Electrons pass from a tungsten via into a long, confined Al(Cu) line at 200 °C. The via end starts without stress and goes into tension. A void nucleates when the tension there reaches a critical value $s_c$, after the time

$$t_{\rm nuc}=\frac{\pi\,\Omega\,kT\,s_c^2}{4\,D\,B\,(eZ^*\rho j)^2}.$$

**Question.** One condition is changed: the current, its direction, the initial stress, the surroundings, the temperature, the line length or the spread between lines. Which way does $t_{\rm nuc}$ move, and by what factor?

**Conventions.** The coordinate $x$ runs from the via interface into the line, and tension $\sigma$ is positive. The electron wind pushes atoms towards $+x$ with the force $f=eZ^*\rho j$, where $e$, $Z^*$ and $j$ are positive magnitudes. $\Omega$ is the atomic volume, $\rho$ the resistivity and $D$ an effective diffusivity that does not depend on stress. The modulus $B$ says how much tension follows when a small fraction $\theta$ of the local atoms leaves: $\sigma=B\theta$.

### Comment 1, on “blocking end”: a zero flux is not a zero gradient

Tension lowers the chemical potential of an atom by $\Omega\sigma$. Atoms are therefore driven by the wind and by the stress gradient together. With concentration $1/\Omega$ and mobility $D/kT$ the flux is

$$J=\frac{D}{\Omega kT}\left(f+\Omega\frac{\partial\sigma}{\partial x}\right).$$

The via interface is taken as impermeable to the atoms of the line, so $J=0$ at $x=0$. This fixes the slope there:

$$\frac{\partial\sigma}{\partial x}\Big|_{x=0}=-G,\qquad G=\frac{eZ^*\rho j}{\Omega}.$$

Atoms that leave a slice raise its tension. Conservation gives $\partial\sigma/\partial t=\Omega B\,\partial J/\partial x$, and with constant coefficients

$$\frac{\partial\sigma}{\partial t}=\kappa\frac{\partial^2\sigma}{\partial x^2},\qquad \kappa=\frac{DB\Omega}{kT}.$$

The wind force has dropped out of the equation for the interior. It acts through the end condition.

### Comment 2, on “reaches the critical value”: where $\pi/4$ comes from

The quantity $u=-\partial\sigma/\partial x$ obeys the same diffusion equation. It starts at zero and is held at $G$ at the end, so in a semi-infinite line $u=G\,\mathrm{erfc}\!\left(x/2\sqrt{\kappa t}\right)$. The stress vanishes far from the via. Integration from $x$ to infinity gives

$$\sigma(x,t)=G\left[2\sqrt{\frac{\kappa t}{\pi}}\;e^{-x^2/4\kappa t}-x\,\mathrm{erfc}\frac{x}{2\sqrt{\kappa t}}\right],\qquad \sigma(0,t)=2G\sqrt{\frac{\kappa t}{\pi}}.$$

Setting $\sigma(0,t)=s_c$ yields $t_{\rm nuc}=\pi s_c^2/(4\kappa G^2)$. One factor $\Omega$ from $\kappa$ cancels against the two in $G^2$, and the formula at the head follows.

### Comment 3, on “scales as $j^{-2}$”: two separate powers of $j$

Integrating the profile over the line gives $\int_0^\infty\sigma\,dx=\kappa Gt$. Divided by $\Omega B$, this is the number of missing atoms per unit area, and it equals the wind-driven flux $Df/(\Omega kT)$ times $t$.

At nucleation the end tension is $s_c$ and the depleted depth is proportional to $s_c/G$. The number of atoms that must leave is then proportional to $s_c^2/(GB)$, which falls as $1/j$. The flux that removes them rises as $j$. The quotient carries $j^{-2}$.

The same count explains $s_c^2$: a higher threshold needs a larger tension and a deeper depleted zone.

### Comment 4: a reference line for the changes

The model line carries 10¹⁰ A/m². Its assumed parameters are $Z^*=$ 4, $\rho=$ 5 × 10⁻⁸ Ω m, $\Omega=$ 0.017 nm³, $s_c=$ 300 MPa and, at 200 °C, $D=$ 3 × 10⁻¹⁸ m²/s. Copper enters the model through $D$.

For $B$, let the surroundings be rigid. The cavity then keeps its volume, and the remaining atoms must dilate by the fraction $\theta$ that left. Hence $B$ equals the bulk modulus $K$. Equal strains $\varepsilon$ along the cube axes give a stress $(C_{11}+2C_{12})\varepsilon$ and a volume strain $3\varepsilon$, so $K=(C_{11}+2C_{12})/3$. The model uses the compiled room-temperature constants of aluminium, $C_{11}=$ 106.75 GPa and $C_{12}=$ 60.41 GPa (Blaschke), which give $B=$ 75.9 GPa.

The results are $G=$ 18.8 MPa per µm and $t_{\rm nuc}=$ 93.3 h.

### Comment 5: the current is doubled, or reversed

**Reasoning.** Doubling $j$ halves the number of atoms that must leave and doubles the flux. The time falls to one quarter if temperature and all material parameters stay fixed.

Reversal looks harmless in the formula, since $j$ is squared. The square, however, came from solving $\sigma(0,t)=s_c$, which requires a positive left side. Electrons that flow towards the via push atoms against it, and its end goes into compression.

**Calculation.** Doubling gives 23.3 h. Reversal gives $\sigma(0,t)=-2G\sqrt{\kappa t/\pi}$, which has no solution for a positive $s_c$: the via end does not nucleate a void in this model. If the line has a second blocking end, the map $x\to L-x$ with $f\to-f$ leaves the problem unchanged. The tension then builds up at that other end on the same schedule.

### Comment 6: the current is doubled and heats the line

**Reasoning.** Let the rise of the line temperature above its surroundings be $\Delta T_J\propto j^2$. More current now also means faster diffusion, so the lifetime must fall to less than one quarter. A fit of $t_{\rm nuc}\propto j^{-n}$ that ignores the heating returns $n>2$.

**Calculation.** Take $D\propto e^{-E_a/kT}$ with an assumed $E_a=$ 0.8 eV, and hold $\rho$, $Z^*$, $B$, $s_c$ and the zero initial stress fixed. Then $t_{\rm nuc}\propto j^{-2}\,T\,e^{E_a/kT}$. With $dT/d\ln j=2\Delta T_J$ the local exponent is

$$n=-\frac{d\ln t_{\rm nuc}}{d\ln j}=2+\frac{2\Delta T_J}{T}\left(\frac{E_a}{kT}-1\right).$$

The term $-1$ comes from the factor $kT$ in the numerator of the lifetime. For the same reason the slope of $\ln t_{\rm nuc}$ against $1/kT$ is $E_a-kT$, here 0.759 eV.

Assume a heating of 5 K at the reference current, already contained in the 200 °C. The local exponent is 2.39. Doubling the current quadruples the heating and raises the line temperature by 15 K. The lifetime is multiplied by 0.141, which corresponds to a mean exponent of 2.82 over this interval.

### Comment 7, on “zero initial stress”: the line starts in tension or compression

**Reasoning.** A uniform initial stress $\sigma_0$ has no gradient, so it drives no flux. It shifts the whole solution by a constant. Electromigration has to supply the difference $s_c-\sigma_0$. Tension shortens the life and compression lengthens it. To first order the relative change is $-2\sigma_0/s_c$.

**Calculation.** For $\sigma_0<s_c$,

$$\frac{t_{\rm nuc}(\sigma_0)}{t_{\rm nuc}(0)}=\left(1-\frac{\sigma_0}{s_c}\right)^2 .$$

An assumed tension of 100 MPa gives the factor 0.444, and a compression of the same size gives 1.78. The gain exceeds the loss because the curve is a parabola: the mean of the two factors is $1+\sigma_0^2/s_c^2$. The exponent of $j$ remains 2, since $\sigma_0$ changes the threshold and not the driving force.

### Comment 8, on “confined”: the surroundings become softer

**Reasoning.** Soft surroundings let the cavity shrink as atoms leave. The same loss of atoms then produces less tension, and more atoms must go before $s_c$ is reached. The life becomes longer at fixed $s_c$.

**Calculation.** Let a tension $\sigma$ shrink the cavity by the volume fraction $\sigma/S$, with $S$ the stiffness of the surroundings. The lost fraction is shared between dilation of the metal and shrinkage of the cavity:

$$\theta=\frac{\sigma}{K}+\frac{\sigma}{S}\quad\Rightarrow\quad\frac1B=\frac1K+\frac1S,\qquad \frac{t_{\rm nuc}}{t_{\rm nuc}^{\rm rigid}}=1+\frac KS .$$

An assumed $S=$ 50 GPa lowers $B$ to 30.1 GPa and multiplies the lifetime by 2.52.

### Comment 9: the line is cooled, and the sign depends on how far

**Reasoning.** Cooling slows diffusion, which lengthens the life. If the line was free of stress at 200 °C, cooling also makes the metal contract against its surroundings, and the resulting tension uses up part of $s_c$. The two effects oppose each other. The diffusion factor grows roughly exponentially, while the stress factor falls to zero at a finite cooling. Deep cooling must therefore shorten the life.

**Calculation.** The surroundings are again rigid, with an assumed expansion coefficient $\alpha_s=$ 3 ppm/K. For the metal the model takes the compiled value of aluminium at 293 K, $\alpha=$ 23.1 ppm/K (Kaye and Laby Online). The response is elastic, and $K$, $\alpha$, $\rho$, $Z^*$ and $s_c$ are held constant. Cooling by $\Delta$ prevents a linear contraction $(\alpha-\alpha_s)\Delta$ along each axis, so

$$\sigma_0=m\Delta,\qquad m=3(\alpha-\alpha_s)K,$$

with $m=$ 4.57 MPa per kelvin. Writing $T'=T-\Delta$, the lifetime ratio is

$$r(\Delta)=\frac{T'}{T}\exp\!\left[\frac{E_a}{k}\left(\frac1{T'}-\frac1T\right)\right]\left(1-\frac{m\Delta}{s_c}\right)^2 .$$

Its logarithmic slope is

$$\frac{d\ln r}{d\Delta}=\frac{E_a}{kT'^2}-\frac1{T'}-\frac{2m}{s_c-m\Delta}.$$

At $\Delta=0$ the slope is 0.00886 per kelvin, which is positive: slight cooling helps. As $m\Delta\to s_c$ the slope tends to minus infinity. Clearing the denominators turns the condition of zero slope into a quadratic in $T'$, and the opposite signs at the two ends leave one root between them. The lifetime peaks at a cooling of 18.8 K, with $r=$ 1.10.

For a cooling of 50 K, the life would be multiplied by 9.09 without the thermal tension. The thermal tension contributes the factor 0.0565, and the product is 0.513. The cooler line fails sooner. At $\Delta=s_c/m=$ 65.6 K the threshold is reached without any current.

The plot below shows $r(\Delta)$ at the reference current for rigid surroundings, with $E_a=$ 0.8 eV, $\alpha_s=$ 3 ppm/K and $s_c=$ 300 MPa held fixed. The curve rises to a low maximum, returns to $r=1$ and then falls towards zero as the thermal tension uses up the threshold.

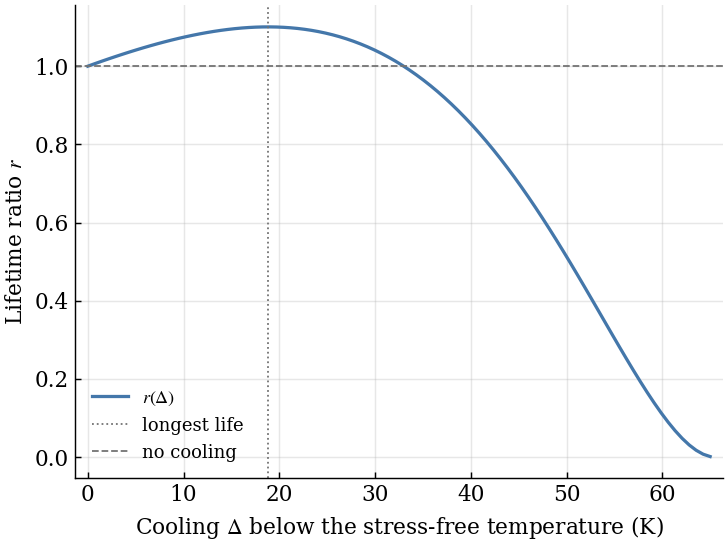

### Comment 10, on “long”: the line is shortened

**Reasoning.** A second blocking end collects the atoms that the first one loses. The back stress can then stop the flux. Since no atoms are lost overall, the mean stress remains zero, and the final profile is $\sigma=G(L/2-x)$. The tension at the via cannot exceed $GL/2$. Shortening the line lengthens the life and finally makes it infinite.

**Calculation.** The final profile has the cosine series $\sum 4GL\cos(n\pi x/L)/(n\pi)^2$ over odd $n$. Each term of the deviation from it decays at the rate $n^2\pi^2\kappa/L^2$. With $\tau=\kappa t/L^2$ the end stress is $\sigma(0,t)=GL\,h(\tau)$, where

$$h(\tau)=\frac12-\frac4{\pi^2}\sum_{n\ \rm odd}\frac{e^{-n^2\pi^2\tau}}{n^2}.$$

Nucleation requires $h(\tau)=s_c/(GL)$. For $L=$ 100 µm the root reproduces the long-line time to within one part in ten thousand. For $L=$ 40 µm the lifetime is 1.12 times the long-line value.

The exponent changes too. Differentiating $h(\tau)=s_c/(GL)$ at fixed $L$ gives

$$n=-\frac{d\ln t}{d\ln j}=\frac{h(\tau)}{\tau h'(\tau)} .$$

Inserting $h=2\sqrt{\tau/\pi}$ returns $n=2$. The 40 µm line has $n=$ 2.83. Halving its current does not multiply its life by 4: the largest available tension drops to 188 MPa, below $s_c$, and nucleation does not occur. At the reference current the same happens for every $L\le 2s_c/G=$ 31.8 µm, since the limit is approached from below.

### Comment 11: the spread between lines is reduced

**Reasoning.** For a population of long lines,

$$\ln t_{\rm nuc}=2\ln s_c-\ln D-2\ln j+\text{const}.$$

A change of $j$ shifts every logarithm equally. Halving the current multiplies each quantile by 4 and leaves the width of the distribution alone. A change of width must come from $s_c$ or $D$, and the spread of $s_c$ counts double.

**Calculation.** Let $\ln s_c$ and $\ln D$ be independent and normal with standard deviations $w_s$ and $w_D$, centred on the reference values. Then $\ln t_{\rm nuc}$ is normal with

$$w=\sqrt{4w_s^2+w_D^2}.$$

The time by which a fraction $q$ of the lines has nucleated a void is $t_q=t_{50}\,e^{-zw}$, where $t_{50}$ is the median and $\tfrac12\mathrm{erfc}(z/\sqrt2)=q$.

Assumed spreads $w_s=$ 0.2 and $w_D=$ 0.3 give $w=$ 0.500. For $q=$ 0.001 the early time is 19.9 h. Halving $w_s$ multiplies it by 1.54; halving $w_D$ multiplies it by 1.25. The median stays at 93.3 h in both cases. The threshold stress is the better target here although its own spread is the smaller one, because $2w_s>w_D$.